# Forces in a finite field: what changes a Born charge?

**Student:** A charge $q$ in a field $\mathcal E$ feels $q\mathcal E$. How can a titanium ion of nominal charge $+4$ feel more than $4e\mathcal E$?

**Lecturer:** The electrons respond too. Take an insulating crystal with a neutral cell of fixed volume $\Omega$, a plane-wave basis and norm-conserving pseudopotentials with core charges $eZ_I$, where $e>0$. In a uniform macroscopic field the orbitals $\psi$ make the enthalpy per cell stationary:

$$\mathcal F=E[\psi,\mathbf R]-\Omega\,\mathbf P\cdot\boldsymbol{\mathcal E},\qquad \Omega\mathbf P=e\sum_I Z_I\mathbf R_I-2e\sum_m\bar{\mathbf r}_m .$$

Here $E$ is the zero-field energy functional, and $\bar{\mathbf r}_m$ are the Wannier centres of the doubly occupied bands, given by Berry phases. We assume a field weak enough that, on the chosen $k$ mesh, a stationary state connected to the ground state exists.

By stationarity, the change of $\psi$ drops out of first derivatives of $\mathcal F$. The centres depend on the nuclear positions through $\psi$ alone, so

$$\mathbf F_I=\mathbf F_I^{\rm HF}[\psi(\boldsymbol{\mathcal E})]+eZ_I\boldsymbol{\mathcal E},\tag{1}$$

where the Hellmann–Feynman force $\mathbf F_I^{\rm HF}$ is $-\partial E/\partial\mathbf R_I$ at fixed $\psi$.

**Student:** If changes of $\psi$ drop out, the first term cannot know about the field.

**Lecturer:** They drop out of $\mathcal F$. The force is not stationary in $\psi$, so it changes at first order. Stationarity also gives $\Omega P_b=-\partial\mathcal F/\partial\mathcal E_b$. Equating the mixed second derivatives of $\mathcal F$ gives, to first order in the field,

$$\delta F_{I,a}=e\sum_b Z^*_{I,ba}\,\mathcal E_b,\qquad Z^*_{I,ba}=\frac{\Omega}{e}\left.\frac{\partial P_b}{\partial R_{I,a}}\right|_{\boldsymbol{\mathcal E}=0},\tag{2}$$

with Cartesian indices $a,b$. This defines the Born charges $Z^*$.

**Student:** Then what stops them from accelerating the whole crystal?

**Lecturer:** A rigid translation shifts cores and Wannier centres equally. The cell is neutral, so $\mathbf P$ is unchanged, and (2) gives $\sum_I Z^*_{I,ba}=0$.

## A model of BaTiO₃

**Lecturer:** Use the compiled lattice constants $a=$ 3.994 Å and $c=$ 4.034 Å (Wikipedia), so $\Omega=a^2c$. Assume centrosymmetric positions, where the zero-field forces vanish. Fields and displacements lie along $z$, the $c$ axis. Treat Ba ($+2$) and the two side oxygens ($-2$ each) as rigid ions.

Along each Ti–O chain, keep one orbital on Ti at energy $+\Delta$ and one on O at $-\Delta$, with two electrons per cell. Without hopping, the charges are $+4$ and $-2$. The hopping is $-t$, with $t\propto\ell^{-n}$ for bond length $\ell$, and the position operator is diagonal in these orbitals. We assume $t=$ 2 eV, $\Delta=$ 2 eV and $n=$ 3.5. All charges below are this model's.

**Student:** Hopping puts electrons on Ti. That lowers its charge.

**Lecturer:** Its static charge, yes. Now raise Ti by $u$. The upper bond strengthens and draws electrons down from the upper oxygen. The lower bond weakens and returns electrons to the lower oxygen. Both flows run downward, adding to the upward dipole.

To first order the hoppings become $t\pm\delta$, with $\delta=2ntu/c$. Put $\theta=kc/2$ and take Bloch phases at the undisplaced sites. In the basis (Ti, O), the Hamiltonian is $\mathbf h\cdot\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$ and

$$\mathbf h=(-2t\cos\theta,\;2\delta\sin\theta,\;\Delta).$$

The occupied state is $(-\sqrt p\,e^{-i\varphi},\sqrt{1-p})$, where $p=(1-\Delta/h)/2$, $h=|\mathbf h|$, and $\varphi$ is the azimuth of $\mathbf h$. Let $\langle\cdot\rangle$ average over $-\pi/2<\theta<\pi/2$. The Wannier centre is the Berry term plus the shift of the Ti orbital:

$$\bar z=\frac c2\langle p\,\partial_\theta\varphi\rangle+u\langle p\rangle,\qquad \partial_\theta\varphi=-\frac{4t\delta}{h^2-\Delta^2}.$$

The dipole per cell is $4eu-2e\bar z$. With $r=t/\Delta$ and $s=\sqrt{1+4r^2\cos^2\theta}$, equation (2) gives

$$Z^*_{\rm Ti}=4-w+B,\qquad w=\left\langle 1-\frac1s\right\rangle,\qquad B=\left\langle\frac{4nr^2}{s(s+1)}\right\rangle .$$

The static charge is $4-w$, and $B$ is the flow through the bonds. Raising the chain oxygen instead carries the static charge $-2+w$ and reverses $\delta$. Hence

$$Z^*_{\rm Ti}=4+A,\qquad Z^*_{\rm O}=-2-A,\qquad A=B-w=\left\langle\frac{4r^2(n-\cos^2\theta)}{s(s+1)}\right\rangle .\tag{3}$$

With the rigid ions included, the charges sum to zero. The static Ti charge is 3.64, yet $Z^*_{\rm Ti}=$ 7.265.

**Student:** You calculated a polarisation. I asked about a force.

**Lecturer:** Then take an open, oxygen-terminated chain of 31 sites in a field of 0.01 V/nm. Add $e\mathcal Ez$ to each site energy, diagonalise, and include the enthalpy $-4e\mathcal Eu$ of the central Ti core. Differentiating the total with respect to $u$ gives a force of 7.265 times $e\mathcal E$, in agreement with (3).

## Four changes, predicted first

**Lecturer:** For $n>1$ the integrand of $A$ is positive. The factor $r^2/[s(s+1)]$ rises with $r$, because $s/r$ and $1/r$ both fall. It rises more slowly than $r^2$, because $s$ grows. So multiplying $r$ by $\lambda$ multiplies $A$ by a factor between $1$ and $\lambda^2$.

The Born charge and the static charge of Ti leave the nominal value $+4$ in opposite directions, as you see when both are plotted against $r$ at fixed $n=$ 3.5. The distance between the curves is the flow through the bonds, $B$, which is 3.62 at our reference value $r=$ 1.0, where the static charge has lost only $w=$ 0.36.

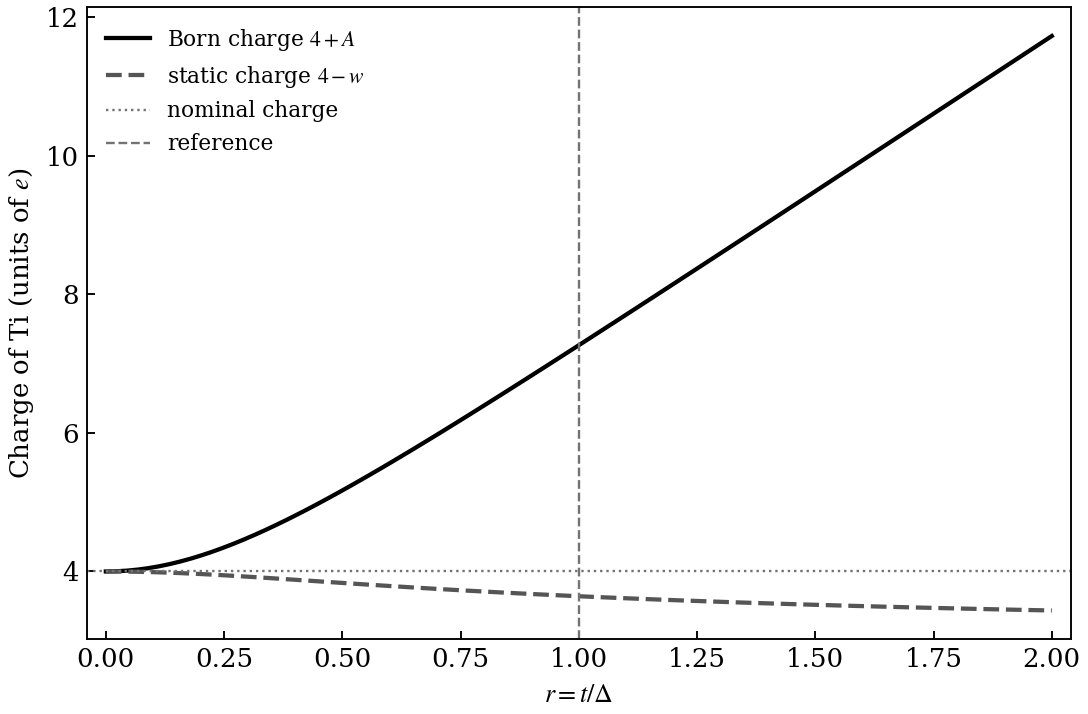

**Student:** First change: lower $\Delta$ to 1.5 eV, which narrows the gap $2\Delta$. The bond is less ionic, so I expect less force.

**Lecturer:** The static charge does fall, to 3.55. But $\lambda=$ 1.33, so $A$ grows. In the same field the force on Ti must rise, by less than $(\lambda^2-1)Ae\mathcal E=$ 2.54 meV/Å.

**Student:** Second: stretch the chain by 2 % at fixed $\Delta$. The transferred charge travels farther, so now the force rises.

**Lecturer:** The distance grows as $c$, but $\delta/t$ per unit displacement falls as $1/c$, and the two cancel. What remains is the weaker hopping, $\lambda=$ 0.933. The force falls, by less than 0.423 meV/Å.

**Student:** Third: keep $t$ but make it independent of bond length, $n=0$. The undisplaced bands are identical, so the force should be too.

**Lecturer:** Equation (2) contains a derivative with respect to position, which those bands do not fix. Now $B=0$ and $Z^*_{\rm Ti}=4-w$. The force drops by $Be\mathcal E$, to below its nominal value.

**Student:** Fourth: cut a thick slab normal to $z$ and apply the same field from the vacuum outside.

**Lecturer:** The field in (2) is the macroscopic field inside. Assume no free charge and zero polarisation in the undisplaced, field-free slab. Take the compiled mean $\varepsilon_\infty=$ 5.75 (He 2017) as the model's $zz$ electronic permittivity, assigning any difference from the chains' own response to a background without Born charge. For a Ti sublattice displacement $u$, continuity of the electric displacement gives

$$\varepsilon_0\mathcal E_{\rm ext}=\varepsilon_0\varepsilon_\infty\mathcal E+\frac{eZ^*_{\rm Ti}u}{\Omega}.$$

The force due to the internal field is therefore

$$eZ^*_{\rm Ti}\mathcal E=\frac{eZ^*_{\rm Ti}\mathcal E_{\rm ext}}{\varepsilon_\infty}-Ku,\qquad K=\frac{(eZ^*_{\rm Ti})^2}{\varepsilon_0\varepsilon_\infty\Omega}.\tag{4}$$

With clamped nuclei the force falls by the factor $\varepsilon_\infty$, although $Z^*$ is unchanged.

## The calculation

**Lecturer:** Equations (2) to (4) give these values at $u=0$ in an applied field of 0.01 V/nm.

| Case | $Z^*_{\rm Ti}$ | $Z^*_{\rm O}$ (chain) | Force on Ti (meV/Å) | Change (meV/Å) |
|---|---|---|---|---|
| Reference | 7.265 | -5.265 | 7.265 | 0 |
| Narrower gap | 8.742 | -6.742 | 8.742 | +1.477 |
| Stretched chain | 6.972 | -4.972 | 6.972 | -0.293 |
| $n=0$ | 3.643 | -1.643 | 3.643 | -3.622 |
| Slab | 7.265 | -5.265 | 1.263 | -6.002 |

**Student:** All four signs are as predicted, and the first two changes lie within their bounds. But once Ti moves in the slab, the anomalous charge works against the motion.

**Lecturer:** Yes. By (4), the depolarising field adds a restoring stiffness $K=$ 25.8 eV/Å². The driving force is linear in the Born charge and this stiffness is quadratic. Relative to a rigid ion of charge $+4$ at the same $\varepsilon_\infty$, the model's Ti is pushed 1.82 times as hard, and its depolarising stiffness is 3.30 times as large.